# Energy quality factor and self-resonance of a lossy coil

My coil is a winding with inductance $L$ and series resistance $R$, shunted by a lossless capacitance $C$. All three are positive, lumped and linear. Signals vary as $e^{j\omega t}$ with $\omega>0$, phasors carry peak amplitudes, and energies $W$ are averages over one period. $Z$ is the impedance between the two terminals, and I define the quality factor of the coil as

$$Q=\frac{\operatorname{Im}Z}{\operatorname{Re}Z}.$$

With this sign, $Q>0$ means that the terminals look inductive and $Q<0$ that they look capacitive.

## Problem 1. From the circuit to Q

*Find $Q$ in terms of $\omega$, $R$, $L$ and $C$.*

**Solution.** The branches are in parallel, so I add admittances:

$$Y=\frac1Z=j\omega C+\frac{1}{R+j\omega L}=\frac{R}{R^2+\omega^2L^2}+j\left(\omega C-\frac{\omega L}{R^2+\omega^2L^2}\right).$$

Since $Z=Y^*/|Y|^2$, the ratio of imaginary to real part changes sign on inversion, and $Q=-\operatorname{Im}Y/\operatorname{Re}Y$. The common denominator cancels:

$$Q=\frac{\omega L-\omega C(R^2+\omega^2L^2)}{R}.$$

Taking out $\omega L/R$ gives

$$\boxed{Q=\frac{\omega L}{R}\left[1-\frac{R^2C}{L}-\omega^2LC\right]}$$

The prefactor is the quality factor of the winding without its capacitance. Both subtracted terms are proportional to $C$, and both are positive, so the shunt capacitance lowers $Q$ at every frequency.

The derivation uses one frequency at a time. If $R$ depends on frequency, the formula therefore still holds with $R$ read at the frequency in question.

I also want the reactance itself. Writing $Z=(R+j\omega L)/(1-\omega^2LC+j\omega RC)$ and multiplying by the conjugate of the denominator,

$$\operatorname{Re}Z=\frac{R}{D},\qquad \operatorname{Im}Z=\frac{QR}{D},\qquad D=(1-\omega^2LC)^2+(\omega RC)^2.$$

The apparent inductance $L_{\rm app}=\operatorname{Im}Z/\omega$ is what I would assign to the terminals if I ignored the capacitance.

## Problem 2. What Q says about energy

*Show that $Q$ measures the difference between magnetic and electric energy, and fix the factor.*

**Solution.** Let $V$ be the terminal voltage, $I_L$ the current in the winding and $I_C=j\omega CV$ the current in the capacitance. The terminal current is $I=I_L+I_C$, and the complex power entering the coil is

$$S=\tfrac12VI^*=\tfrac12(R+j\omega L)|I_L|^2-\tfrac12j\omega C|V|^2.$$

The period averages of dissipated power, magnetic energy and electric energy are

$$P=\tfrac12R|I_L|^2,\qquad W_m=\tfrac14L|I_L|^2,\qquad W_e=\tfrac14C|V|^2.$$

Substitution turns the complex power into

$$S=P+2j\omega(W_m-W_e).$$

On the other hand $S=\tfrac12Z|I|^2$, so $S$ and $Z$ have the same ratio of imaginary to real part. Hence

$$\boxed{Q=\frac{2\omega(W_m-W_e)}{P}}$$

The proportionality is thus to the net energy *per unit of loss*. Each peak energy is twice its average, and the loss per period is $2\pi P/\omega$. The same result therefore reads: $2\pi$ times the peak magnetic energy minus the peak electric energy, divided by the energy lost in one period.

To recover Problem 1, I insert $|V|^2=(R^2+\omega^2L^2)|I_L|^2$:

$$Q=\frac{2\omega\cdot\frac14\left[L-C(R^2+\omega^2L^2)\right]}{\frac12R}=\frac{\omega\left[L-C(R^2+\omega^2L^2)\right]}{R}.$$

The two routes agree.

## Problem 3. The self-resonance

*Take $R$ independent of frequency. At which frequency does $Q$ vanish, when does that frequency exist, and what is $Z$ there?*

**Solution.** Setting the bracket in Problem 1 to zero gives

$$\boxed{\omega_0^2=\frac{1}{LC}-\frac{R^2}{L^2}}$$

A positive solution exists if and only if $R^2C<L$. In that case I can write

$$Q=\frac{L^2C}{R}\,\omega\,(\omega_0^2-\omega^2),$$

which shows the sign change directly: inductive below $\omega_0$, capacitive above.

If $R^2C\ge L$, the bracket is negative for every $\omega>0$. Such a coil has no inductive band at all.

At $\omega_0$ I use $1-\omega_0^2LC=R^2C/L$ in the denominator of $Z$:

$$Z(\omega_0)=\frac{R+j\omega_0L}{\frac{RC}{L}(R+j\omega_0L)}=\frac{L}{RC}.$$

The impedance is real, as it must be when $Q=0$. It exceeds $R$, because $L/(RC)>R$ is the existence condition written in another way.

## Problem 4. The best frequency

*Where between zero and $\omega_0$ is $Q$ largest? Treat (a) constant $R$ with $R^2C<L$, and (b) a resistance $R=R_1\sqrt{\omega/\omega_1}$, which equals $R_1$ at a reference frequency $\omega_1$.*

**Solution (a).** From the factored form,

$$\frac{dQ}{d\omega}=\frac{L^2C}{R}(\omega_0^2-3\omega^2).$$

The derivative is positive at small $\omega$ and changes sign once, so the maximum lies at

$$\omega_{\rm pk}=\frac{\omega_0}{\sqrt3},\qquad Q_{\rm pk}=\frac{2}{3\sqrt3}\,\frac{L^2C\,\omega_0^3}{R}.$$

**Solution (b).** I set $\omega_c^2=1/(LC)$ and $a=R_1^2/(L^2\omega_1)$, so that $R^2/L^2=a\omega$. Problem 1 becomes

$$Q=\frac{L^2C}{R_1}\sqrt{\omega_1\omega}\,\left(\omega_c^2-a\omega-\omega^2\right).$$

The zero follows from a quadratic equation:

$$\omega_0=-\frac a2+\sqrt{\frac{a^2}{4}+\omega_c^2}.$$

This root is positive for every $a>0$. With this resistance law the coil has an inductive band whatever the size of $R_1$, because the resistance tends to zero at low frequency.

Differentiating $\sqrt\omega\,(\omega_c^2-a\omega-\omega^2)$ and multiplying by $2\sqrt\omega$ gives $\omega_c^2-3a\omega-5\omega^2=0$, hence

$$\omega_{\rm pk}=\frac{-3a+\sqrt{9a^2+20\omega_c^2}}{10}.$$

For $a\to0$ this tends to $\omega_0/\sqrt5$. The rising resistance moves the maximum from $\omega_0/\sqrt3$ towards lower frequency in this limit.

## Problem 5. Zero Q with energy in the coil

*At self-resonance $Q=0$, yet the coil stores energy. Define $Q_T=\omega(W_m+W_e)/P$, take $R$ constant with $R^2C<L$, and relate $Q_T(\omega_0)$ to the behaviour of $Q$ near $\omega_0$.*

**Solution.** At $\omega_0$ Problem 2 gives $W_e=W_m$. The two energies cancel in $Q$ and add in $Q_T$:

$$Q_T(\omega_0)=\frac{2\omega_0W_m}{P}=\frac{\omega_0L}{R}.$$

So the zero of $Q$ records a balance between two energies. It does not mean that the loss has become infinite or that the stored energy has gone.

The slope of $Q$ retains the missing information. From Problem 4(a),

$$\left.\frac{dQ}{d\omega}\right|_{\omega_0}=-\frac{2L^2C\omega_0^2}{R}=-\frac{2(L-R^2C)}{R},$$

and therefore

$$-\frac{\omega_0}{2}\left.\frac{dQ}{d\omega}\right|_{\omega_0}=Q_T\left(1-\frac{R^2C}{L}\right).$$

The self-resonance condition can be written $R^2+\omega_0^2L^2=L/C$. Dividing by $R^2$ gives $1+Q_T^2=L/(R^2C)$, so the right-hand side depends on $Q_T$ alone:

$$-\frac{\omega_0}{2}\left.\frac{dQ}{d\omega}\right|_{\omega_0}=\frac{Q_T^3}{1+Q_T^2}.$$

For $Q_T\to\infty$ the ratio of this expression to $Q_T$ tends to 1. In that limit I can read the total-energy quality factor from the slope with which $Q$ crosses zero.

## Problem 6. A budget for capacitance

*At a fixed operating frequency, how much total shunt capacitance may the coil have if $Q$ must not fall below a positive value $Q_{\min}<\omega L/R$?*

**Solution.** I collect the two capacitive terms of Problem 1. With

$$C_r=\frac{L}{R^2+\omega^2L^2}$$

the result becomes

$$Q=\frac{\omega L}{R}\left(1-\frac{C}{C_r}\right).$$

So $Q$ falls linearly with $C$ and reaches zero at $C=C_r$. This is the capacitance that places the self-resonance at the operating frequency. Comparison with Problem 2 also gives $W_e/W_m=C/C_r$.

Solving $Q\ge Q_{\min}$ for the capacitance,

$$\boxed{C\le C_{\max}=C_r\left(1-\frac{Q_{\min}R}{\omega L}\right)}$$

A capacitance connected across the same two terminals adds to $C$. The share left for mounting pads is therefore $C_{\max}-C$, with $C$ the coil's own capacitance.

## Problem 7. Two coils at 900 MHz

*Apply the results to a model spiral in on-chip wiring metal and to a model surface-mount ceramic chip coil. For the ceramic coil, also find the energies at a winding current of 1 mA amplitude and the pad capacitance allowed by $Q_{\min}=$ 50.*

**Solution.** I treat both as two-terminal coils with lossless shunt capacitance; for the spiral this excludes substrate loss. The element values below are assumed, so the results belong to these models. Resistances are specified at 900 MHz and, for the self-resonance and maximum in the table, held constant.

| Quantity | On-chip spiral | Ceramic chip coil |
|---|---:|---:|
| assumed $L$ (nH) | 5 | 22 |
| assumed $R$ (Ω) | 6 | 2 |
| assumed $C$ (pF) | 0.2 | 0.15 |
| $\omega L/R$ | 4.71 | 62.2 |
| $R^2C/L$ | 0.00144 | 2.73 × 10⁻⁵ |
| $\omega^2LC$ | 0.0320 | 0.106 |
| $Q$ | 4.55 | 55.6 |
| $\omega_0/2\pi$ (GHz) | 5.03 | 2.77 |
| $\omega_{\rm pk}/2\pi$ (GHz) | 2.90 | 1.60 |

The ceramic coil has the larger $Q$, but it loses the larger fraction of $\omega L/R$ to its capacitance. In both columns $\omega^2LC$ is the larger of the two subtracted terms.

**Energies in the ceramic coil.** For the stated winding current I find

- $W_m=$ 5.50 × 10⁻¹⁵ J,
- $W_e=$ 5.81 × 10⁻¹⁶ J,
- $P=$ 1.00 × 10⁻⁶ W.

The ratio $2\omega(W_m-W_e)/P$ is 55.6, which reproduces the $Q$ in the table. The electric energy is 10.6 % of the magnetic energy, and this percentage is the relative reduction of $Q$ below $\omega L/R$.

**Apparent inductance.** The formula of Problem 1 gives $L_{\rm app}=$ 24.6 nH. This is larger than $L$, while $Q$ is smaller than $\omega L/R$. Inserting $L_{\rm app}$ and $R$ into the simple ratio $\omega L/R$ would therefore move the estimate of $Q$ in the wrong direction.

**Dependence on the resistance law.** I now let the ceramic coil's resistance grow as $\sqrt\omega$ from its value at 900 MHz. The $Q$ at that frequency is unchanged by construction. The self-resonance shifts by a relative amount of 2.8 × 10⁻⁵, whereas the maximum moves from 1.60 GHz to 1.24 GHz. Its height changes from 73.7 to 58.4. Under both laws the operating frequency lies below the maximum.

Constant resistance and resistance growing as $\sqrt\omega$ are compared in the plot of the ceramic coil's $Q$ against frequency, with $L=$ 22 nH, $C=$ 0.15 pF and, at 900 MHz, $R=$ 2 Ω in both cases. The curves meet at this operating frequency, and above it the one for constant resistance rises to a higher maximum at a higher frequency. They then fall to zero at almost the same self-resonance.

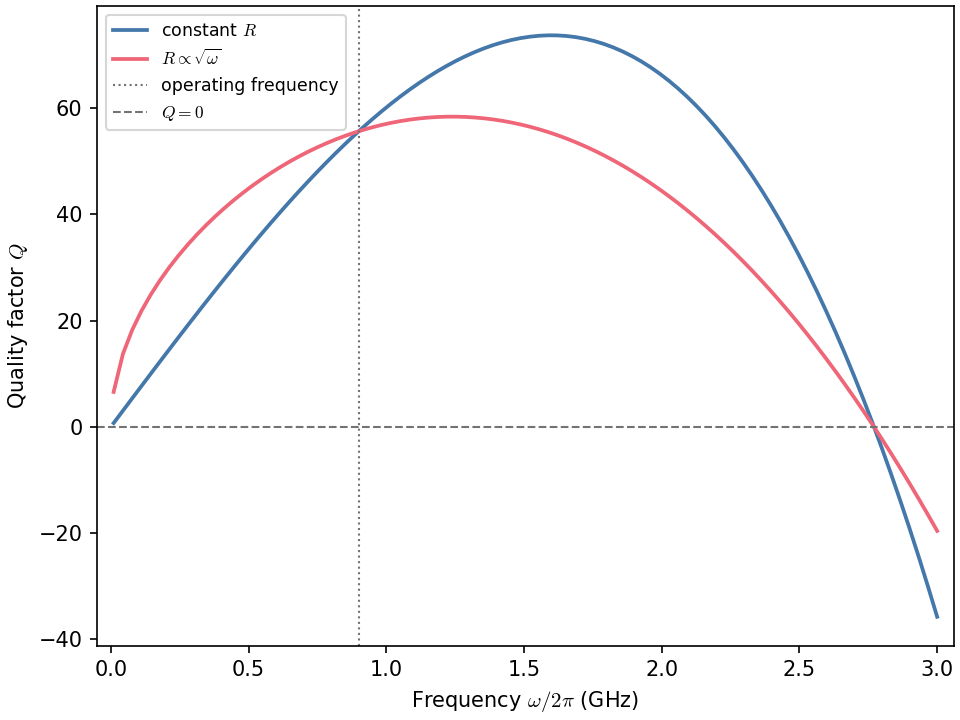

**Pads.** The capacitance that would bring the self-resonance down to 900 MHz is $C_r=$ 1.42 pF. The required $Q_{\min}$ permits a total of $C_{\max}=$ 0.279 pF. Subtracting the coil's own capacitance leaves

$$C_{\rm pad}\le C_{\max}-C,$$

which is 0.129 pF. With the pads at this limit and $R$ constant, the self-resonance lies at 2.03 GHz. The mounted coil is still inductive at 900 MHz, with $Q$ equal to the required 50.